## The oxygen-pressure optimum in oxide deposition from disilane

When disilane and oxygen must adsorb on the same sites before they react, raising the oxygen pressure supplies one reactant and displaces the other. The deposition rate then passes through a maximum. We locate this maximum first from the kinetics of adsorption and then from the statistical mechanics of a lattice gas.

### Model and result

The surface is isothermal and carries $n_s$ equivalent sites per unit area. A site is vacant, holds one intact disilane molecule (S), or holds one oxygen adsorbate (O). The fractions of sites in these states obey

$$\theta_v+\theta_S+\theta_O=1. \tag{1}$$

An oxygen molecule yields $m$ adsorbates: $m=1$ for molecular adsorption and $m=2$ for dissociative adsorption. The partial pressures $P_S$ of Si₂H₆ and $P_O$ of O₂ are those at the surface. They are positive and are set independently, and the model contains no gas-phase reaction.

The rate-limiting step is the reaction of one S with one neighbouring O. The subsequent steps are taken as instantaneous. They complete the model's net reaction,

$$\mathrm{Si_2H_6+2\,O_2\rightarrow 2\,SiO_2+3\,H_2},$$

and restore the sites, and the hydrogen leaves without occupying any. One event thus consumes one S and $2m$ oxygen adsorbates. If $R$ is the number of events per site and unit time and $\Omega$ is the film volume per SiO₂ unit, the film grows at the speed $G=2n_s\Omega R$.

Let $k$ be the rate constant of the limiting step, and let $K_S$ and $K_O$ be the adsorption equilibrium constants, both with the dimension of inverse pressure. Define

$$a=K_SP_S,\qquad b=(K_OP_O)^{1/m}.$$

We shall show that, with adsorption at equilibrium, the rate $R=k\theta_S\theta_O$ at fixed temperature and fixed $P_S$ is greatest at

$$b=1+a,\qquad\text{where}\qquad R_{\max}=\frac{k\,K_SP_S}{4(1+K_SP_S)}. \tag{2}$$

The optimum pressure $P_O^*$ therefore satisfies $K_OP_O^*=1+K_SP_S$ for molecular adsorption and $\sqrt{K_OP_O^*}=1+K_SP_S$ for dissociative adsorption.

### First derivation: rate equations

Assume that the adsorbates are randomly mixed, so that the probability of finding two given states on neighbouring sites is the product of their coverages. The reaction rate is then $R=k\theta_S\theta_O$. Disilane adsorbs at the rate $\alpha_SP_S\theta_v$ per site and desorbs at the rate $d_S\theta_S$. An oxygen molecule needs $m$ vacant sites to adsorb and $m$ adsorbates to desorb, so its rates are $\alpha_OP_O\theta_v^m$ and $d_O\theta_O^m$. The coefficients are independent of coverage and include the factors that count neighbours. The coverages evolve according to

$$\frac{d\theta_S}{dt}=\alpha_SP_S\theta_v-d_S\theta_S-R, \tag{3}$$

$$\frac{d\theta_O}{dt}=m\left(\alpha_OP_O\theta_v^m-d_O\theta_O^m\right)-2mR. \tag{4}$$

In a steady state both derivatives vanish. With $K_S=\alpha_S/d_S$ and $K_O=\alpha_O/d_O$, this gives

$$a\,\theta_v=\theta_S+\frac{R}{d_S},\qquad (b\,\theta_v)^m=\theta_O^m+\frac{2R}{d_O}. \tag{5}$$

Now take the quasi-equilibrium limit, $k/d_S\to0$ and $k/d_O\to0$ at fixed $a$ and $b$. The terms in $R$ drop out, leaving $\theta_S=a\theta_v$ and $\theta_O=b\theta_v$ for either value of $m$. Equation (1) then fixes $\theta_v=1/(1+a+b)$, and the rate takes the Langmuir–Hinshelwood form

$$R=\frac{k\,ab}{(1+a+b)^2}. \tag{6}$$

Since $b$ increases monotonically with $P_O$, we may maximise with respect to $b$. At fixed $a$,

$$\frac{\partial R}{\partial b}=ka\,\frac{(1+a+b)-2b}{(1+a+b)^3}=ka\,\frac{1+a-b}{(1+a+b)^3}. \tag{7}$$

The derivative is positive for $b<1+a$ and negative for $b>1+a$, so $b=1+a$ is the global maximum. There the denominator of (6) equals $4(1+a)^2$ and the numerator equals $ka(1+a)$. Hence $R_{\max}=ka/[4(1+a)]$, which is (2).

### Second derivation: fluctuations of a lattice gas

Treat the adsorbed layer as a grand canonical ensemble on $N$ sites, each with $z$ neighbours, in equilibrium with an ideal gas. The adsorbates do not interact, apart from excluding one another from a site. A vacant site has statistical weight 1. An occupied site has weight $q_Se^{\mu_S/k_BT}$ or $q_Oe^{\mu_O/k_BT}$, where $q_S$ and $q_O$ are the partition functions of single adsorbates, binding energy included, and $\mu_S$ and $\mu_O$ are their chemical potentials.

The chemical potentials of the two gases are $k_BT\ln(P_S/p_S)$ and $k_BT\ln(P_O/p_O)$, where $p_S(T)$ and $p_O(T)$ are independent of pressure. Equilibrium requires that $\mu_S$ equal the first and that $m\mu_O$ equal the second, because one O₂ molecule yields $m$ adsorbates. The weights of the occupied states are therefore

$$q_S\frac{P_S}{p_S}=a,\qquad q_O\left(\frac{P_O}{p_O}\right)^{1/m}=b,$$

where in this route the equilibrium constants are $K_S=q_S/p_S$ and $K_O=q_O^m/p_O$.

Let $s_i$ equal 1 if site $i$ holds S and 0 otherwise, and define $o_i$ likewise for O. Then $s_io_i=0$ and $o_i^2=o_i$. A configuration with $N_S=\sum_l s_l$ and $N_O=\sum_l o_l$ has probability $a^{N_S}b^{N_O}/\Xi$, with

$$\Xi=\sum_{\text{configurations}}a^{N_S}b^{N_O}=(1+a+b)^N.$$

This probability is a product of one factor for each site, so different sites are statistically independent.

Let each neighbouring S–O pair react with the frequency $k/z$. There are $zN$ ordered pairs $(i,j)$ of neighbours, and such a pair is reactive when $A=s_io_j$ equals 1. The rate per site is thus $R=k\langle A\rangle$, and independence gives $\langle A\rangle=\theta_S\theta_O$.

The response of the rate to oxygen follows from a fluctuation formula. Applying $b\,\partial/\partial b$ to the weight of a configuration multiplies it by $N_O$, and applying it to $\ln\Xi$ gives $\langle N_O\rangle$. Consequently

$$b\,\frac{\partial\langle A\rangle}{\partial b}=\langle AN_O\rangle-\langle A\rangle\langle N_O\rangle=\sum_l\big(\langle Ao_l\rangle-\langle A\rangle\theta_O\big). \tag{8}$$

The sum has three kinds of term.

- A site $l$ outside the pair is independent of $A$ and contributes zero.
- For $l=j$ we have $Ao_j=A$, and the contribution is $\langle A\rangle(1-\theta_O)$. This is the gain from supplying oxygen.
- For $l=i$ we have $Ao_i=0$, and the contribution is $-\langle A\rangle\theta_O$. This is the loss from displacing disilane.

Adding them and using $d\ln b=d\ln P_O/m$ gives the reaction order in oxygen:

$$\frac{\partial\ln R}{\partial\ln P_O}=\frac{1-2\theta_O}{m}. \tag{9}$$

The same fluctuation formula, with $o_j$ in place of $A$, gives $b\,\partial\theta_O/\partial b=\theta_O(1-\theta_O)>0$. The oxygen coverage therefore rises monotonically from 0 to 1 as the pressure rises. By (9), the rate increases until **oxygen covers half of the sites** and decreases thereafter.

A site holds oxygen with probability one half when the weight of that state equals the combined weight of the other two, that is, when $b=1+a$. Among the sites free of oxygen, the fraction holding disilane is $a/(1+a)$, whatever the value of $b$. Thus

$$R=k\,\frac{a}{1+a}\,\theta_O(1-\theta_O), \tag{10}$$

and setting $\theta_O=1/2$ gives $R_{\max}=ka/[4(1+a)]$. Both parts of (2) are recovered.

### What each route assumes

**Shared premises.** Both routes use one kind of site, single occupancy, a limiting step between one S and one O, and a rate constant independent of coverage. Neither uses the composition of the hydride in reaching (2), so the result also holds for monosilane under the same premises. Since both describe the same equilibrium coverages, their constants must agree: $\alpha_S/d_S=q_S/p_S$ and $\alpha_O/d_O=q_O^m/p_O$.

**The lattice-gas route** assumes that the reaction leaves the equilibrium distribution undisturbed, that the gas is ideal, and that there are no lateral interactions. From these premises it derives random mixing. It needs no mechanism of adsorption: the square root for dissociation comes from the equality of $2\mu_O$ with the chemical potential of O₂. If lateral interactions are added, each configuration acquires a Boltzmann factor independent of $b$, so (8) survives. The independence of sites, which reduced (8) to (9), is then no longer available.

**The rate-equation route** assumes random mixing and specific mass-action laws for adsorption and desorption. Its square root comes from the two sites needed in each direction. Equilibrium enters as a separate limit, so this route can also give the error made in taking that limit.

To find it, keep random mixing, and put $r=R/k=\theta_S\theta_O$ and $\varepsilon_S=k/d_S$. Eliminate $\theta_v$ from the first of equations (5) by means of (1). The inequality of the arithmetic and geometric means then gives

$$a-\varepsilon_Sr=(1+a)\theta_S+a\theta_O\ \ge\ 2\sqrt{a(1+a)\,r}.$$

The left side falls with $r$ and the right side rises, so $r$ is largest at equality. Solving the resulting quadratic in $\sqrt r$ yields the largest steady-state rate,

$$\tilde R_{\max}=\frac{ka}{\left(\sqrt{1+a}+\sqrt{1+a+\varepsilon_S}\right)^2}=R_{\max}\left[1-\frac{\varepsilon_S}{2(1+a)}+O(\varepsilon_S^2)\right]. \tag{11}$$

Equality requires $(1+a)\theta_S=a\theta_O$, so the coverages at this maximum are

$$\tilde\theta_O=\frac{\sqrt{1+a}}{\sqrt{1+a}+\sqrt{1+a+\varepsilon_S}},\qquad\tilde\theta_S=\frac{a}{1+a}\,\tilde\theta_O.$$

The second of equations (5) assigns a positive oxygen pressure to these coverages, so the bound is attained. For $m=1$, dividing the second of equations (5) by the first and writing $\varepsilon_O=2k/d_O$ gives that pressure as

$$K_O\tilde P_O^*=(1+a)\,\frac{1+\varepsilon_O\tilde\theta_S}{1+\varepsilon_S\tilde\theta_O}. \tag{12}$$

Equations (11) and (12) reduce to (2) as $\varepsilon_S$ and $\varepsilon_O$ tend to zero.

### Width of the maximum

Return to equilibrium adsorption and let $x=b/(1+a)=(P_O/P_O^*)^{1/m}$. Then $\theta_O=x/(1+x)$, and (10) becomes

$$\frac{R}{R_{\max}}=\frac{4x}{(1+x)^2}=1-\left(\frac{x-1}{x+1}\right)^2.$$

The rate stays within a fraction $\delta$ of its maximum between the pressures

$$P_O^\pm=P_O^*\left(\frac{1\pm\sqrt\delta}{1\mp\sqrt\delta}\right)^m. \tag{13}$$

On a logarithmic pressure axis, dissociation doubles the width of the peak and leaves its height unchanged. At the optimum, a small variation of oxygen pressure across a wafer has no first-order effect on the thickness. A variation of disilane pressure does have one: (6) gives $\partial\ln R/\partial\ln P_S=1-2\theta_S$, which equals $1/(1+a)$ at $b=1+a$.

### A model of disilane–oxygen deposition at 250 °C

Take as assumed parameters at this temperature $K_S$ = 0.2 Pa⁻¹, $K_O$ = 0.05 Pa⁻¹ for either mode of adsorption, $k$ = 2 s⁻¹, $n_s$ = 5 × 10¹⁴ cm⁻² and $\Omega$ = 0.045 nm³. The numbers that follow belong to this model. Equation (2) gives the optimum pressures and the peak growth speed $G_{\max}=2n_s\Omega R_{\max}$:

| $P_S$ (Pa) | $K_SP_S$ | $P_O^*$, molecular (Pa) | $P_O^*$, dissociative (Pa) | $G_{\max}$ (nm/s) |
|---|---|---|---|---|
| 2 | 0.400 | 28 | 39.2 | 0.0643 |
| 10 | 2 | 60 | 180 | 0.150 |
| 25 | 5 | 120 | 720 | 0.188 |

The optimum pressure is a linear function of $P_S$ for molecular adsorption and a quadratic function for dissociative adsorption. As $P_S$ grows, $R_{\max}$ approaches $k/4$, which corresponds to a growth speed of 0.225 nm/s. At $P_S$ = 10 Pa and $\delta$ = 0.05, the window (13) runs from 38.1 to 94.6 Pa for molecular adsorption and from 72.5 to 447 Pa for dissociative adsorption.

Both modes of adsorption reach the same peak speed of 0.150 nm/s, but the dissociative peak lies at 180 Pa instead of 60 Pa and is twice as wide on the logarithmic pressure axis. The curves show $G=2n_s\Omega R$, with $R$ from (6), against oxygen pressure at $P_S$ = 10 Pa. The horizontal line cuts each curve at the ends of its window (13) for $\delta$ = 0.05.

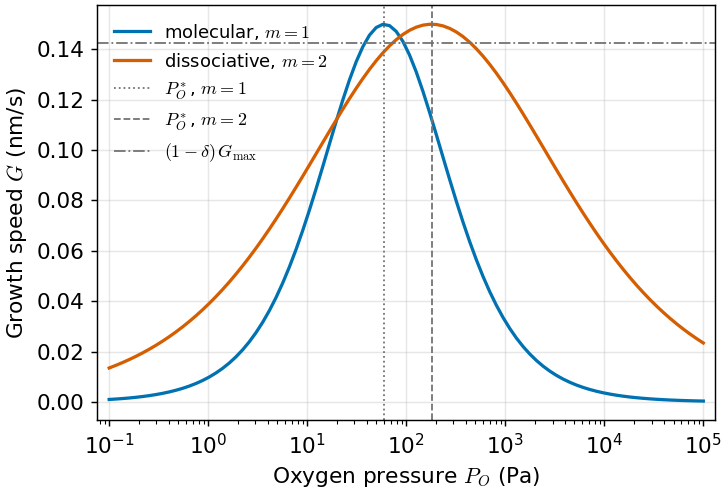

To test quasi-equilibrium in the molecular case, assume a sticking probability $\sigma$ = 0.01 on vacant sites for both gases. The Hertz–Knudsen flux of molecules of mass $M$ gives $\alpha=\sigma/(n_s\sqrt{2\pi Mk_BT})$, and the desorption coefficient is $d=\alpha/K$. With masses of 62.2 amu for disilane and 32.0 amu for oxygen, we obtain $\varepsilon_S$ = 0.0137 and $\varepsilon_O$ = 0.00491. At $P_S$ = 10 Pa, equations (11) and (12) then put the peak rate 0.23% below, and the optimum pressure 0.52% below, the values given by (2).